# Why a longer absorber still reflects

Simulations of open quantum systems often end in a sink: lattice sites that remove probability so that outgoing waves don't return. Here, a single electron wave runs along a chain with hopping strength $J$ into $N$ identical absorbing sites, closed off by a hard wall. Each site absorbs with strength $\Gamma$. The complex number $r$ is the reflected amplitude for unit incoming amplitude, calculated from the exact stationary solution.

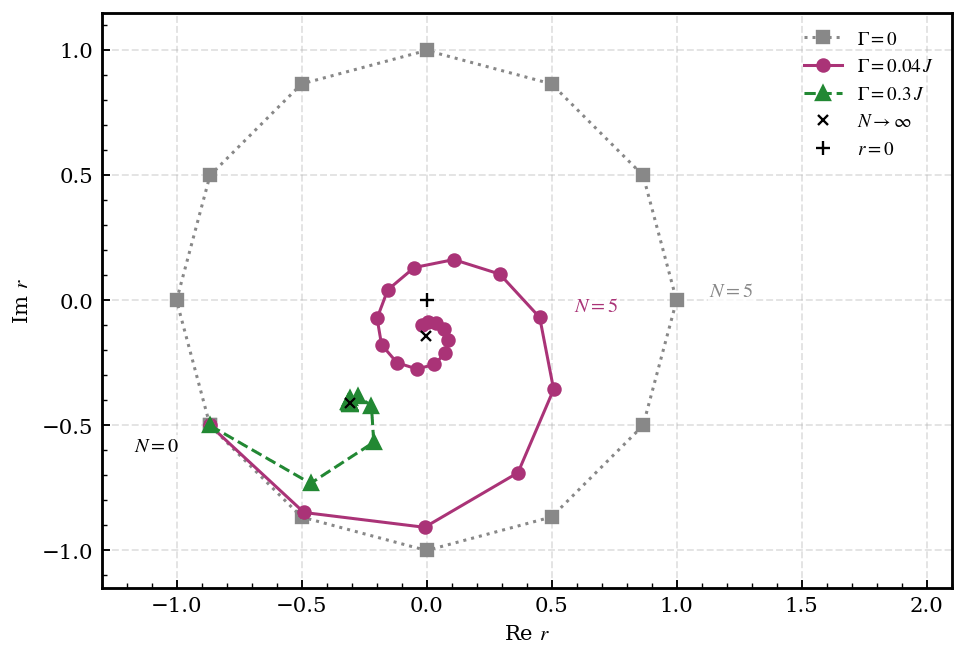

## What is drawn

The horizontal axis is the real part of $r$, the vertical axis its imaginary part. A plus at the origin marks perfect absorption. Three strings of points share one start, $N=0$, at the lower left, about $(-0.87,-0.5)$. Each step along a string adds one site.

- **Grey squares, dotted line, $\Gamma=0$:** twelve evenly spaced positions on the unit circle, visited counterclockwise.
- **Magenta circles, solid line, $\Gamma=0.04J$:** a spiral that first follows the grey circle, then winds inwards for more than one and a half turns, up to $N=20$. It curls around a black cross just below the plus.
- **Green triangles, dashed line, $\Gamma=0.3J$:** a short hook that dips, swings right and soon piles up on a second cross, near $(-0.3,-0.4)$.

The crosses mark infinitely long sinks. Neither lies on the plus.

## Why the crosses miss the origin

The grey string shows the wall's echo alone. An extra site lengthens the round trip by two lattice spacings, turning the phase by $2k$, where $k$ is the wave number. Twelve steps per turn give $2k=30^\circ$, so $k=15^\circ$ per site.

Absorption weakens this echo with every added site, and the spiral shrinks. What remains is reflection from the sink's front edge, where absorption begins abruptly. No length added at the back can remove it.

Its size can be estimated. For weak absorption, each site scatters back an amplitude $\Gamma/(2J\sin k)$, with phases advancing by $2k$ from site to site. Summed over a long sink, these contributions give

$$|r_\infty|\approx\frac{\Gamma}{4J\sin^2 k}.$$

With $4\sin^2 15^\circ=0.268$, the magenta sink should reflect $0.04/0.268\approx0.15$, close to the distance between its cross and the plus. For the green sink the formula gives $1.12$, more than the incoming amplitude, so weak scattering no longer applies. The cross itself gives $\sqrt{0.3^2+0.4^2}=0.5$: a quarter of the incoming probability returns. The stronger sink silences the wall sooner, but its front reflects more.

The two reflections can also oppose each other. Follow the magenta circles to the inner end of the spiral: several lie nearer the plus than the cross does. There the surviving echo partly cancels the front reflection. Count along to the closest circle, and you have a finite sink that beats an infinite one.

The front reflection itself shrinks if absorption rises gradually. Split the magenta sink's abrupt rise into twelve equal steps, one per site: their small reflections are spaced $30^\circ$ apart in phase, like the grey squares, and largely cancel. That ramp spans just half a wavelength.